Appendix: Response of the As/Ga ratio of a trichloride source

Question

AsCl₃ in H₂ passes over liquid Ga covered by a steady GaAs crust. A fraction x = 0.9 of the HCl made from AsCl₃ becomes GaCl. How does the As/Ga ratio R of the outgoing gas, counted in atoms, respond to each of these changes, made separately from the initial state unless stated otherwise?

(a) x falls to 0.8.
(b) The AsCl₃ feed doubles at fixed x.
(c) The crust grows by 0.1 GaAs formula units per GaCl formed, at fixed x.
(d) Solid GaAs replaces the crusted liquid, at fixed x.
(e) Changes (a) and (d) are made together.

Premises and result

AsCl₃ is fully reduced, GaCl is the sole gallium species in the gas, and nothing deposits between source and outlet. The reactions are

AsCl₃ + 3/2 H₂ → 1/4 As₄ + 3 HCl
Ga(l) + HCl → GaCl + 1/2 H₂
GaAs(s) + HCl → GaCl + 1/4 As₄ + 1/2 H₂

Each AsCl₃ thus brings one As atom and three HCl, of which 3x become GaCl. Let s be the net number of GaAs formula units lost by the solid per GaCl formed. The solid then adds 3xs As atoms to the gas, so that

R = (1 + 3xs)/(3x) = s + 1/(3x).

A steady crust has s = 0: the liquid replaces all the gallium carried away, and R = 1/(3x). A solid GaAs source has s = 1: all the gallium comes from GaAs, and R = 1 + 1/(3x). A growing crust has s < 0.

Prediction by reasoning

(a) R rises. The arsenic flow stays the same while the gallium flow falls in proportion to x.
(b) R stays the same. Both flows double.
(c) R falls. The crust takes arsenic from the gas and gallium from the liquid, while the HCl conversion fixes the GaCl flow. The drop equals the number of GaAs units gained per GaCl.
(d) R rises by one. Each GaCl now brings one further As atom into the gas.
(e) R rises by the sum of the increments in (a) and (d), because s and 1/(3x) enter as separate terms.

Calculation

The initial ratio is R = 1/(3 × 0.9) = 0.370.

Change | new R | change in R
(a) lower x | 0.417 | +0.0463
(b) doubled feed | 0.370 | 0
(c) growing crust | 0.270 | −0.100
(d) solid GaAs | 1.37 | +1
(e) solid GaAs, lower x | 1.42 | +1.05

The fall in x raises R by 12.5 % over the steady crust, but by 3.38 % over solid GaAs. The absolute increment is the same in both cases; over solid GaAs it is divided by a larger initial ratio. For a small change dx,

steady crust: dR/R = −dx/x
solid GaAs: dR/R = −(dx/x)/(1 + 3x)

Conversion alone could also give the crusted source the ratio found in (d). Setting 1/(3x′) = 1 + 1/(3x) gives x′ = x/(1 + 3x) = 0.243. Replacing the crusted liquid by solid GaAs at x = 0.9 therefore has the same effect on R as lowering the conversion over the steady crust from 0.9 to 0.243.

How does R vary with conversion over each source? Plotted against x, the curves for the steady crust (s = 0) and solid GaAs (s = 1) both steepen as x falls, yet stay one unit of R apart. The horizontal line marks R = 1.37, which solid GaAs gives at x = 0.9 and the steady crust reaches only at x′ = 0.243.

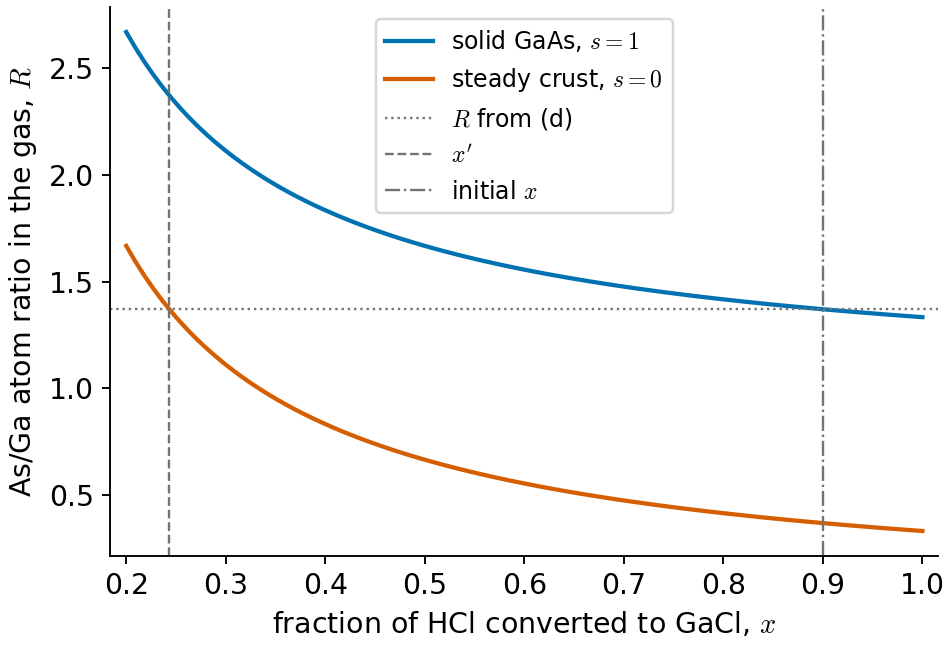

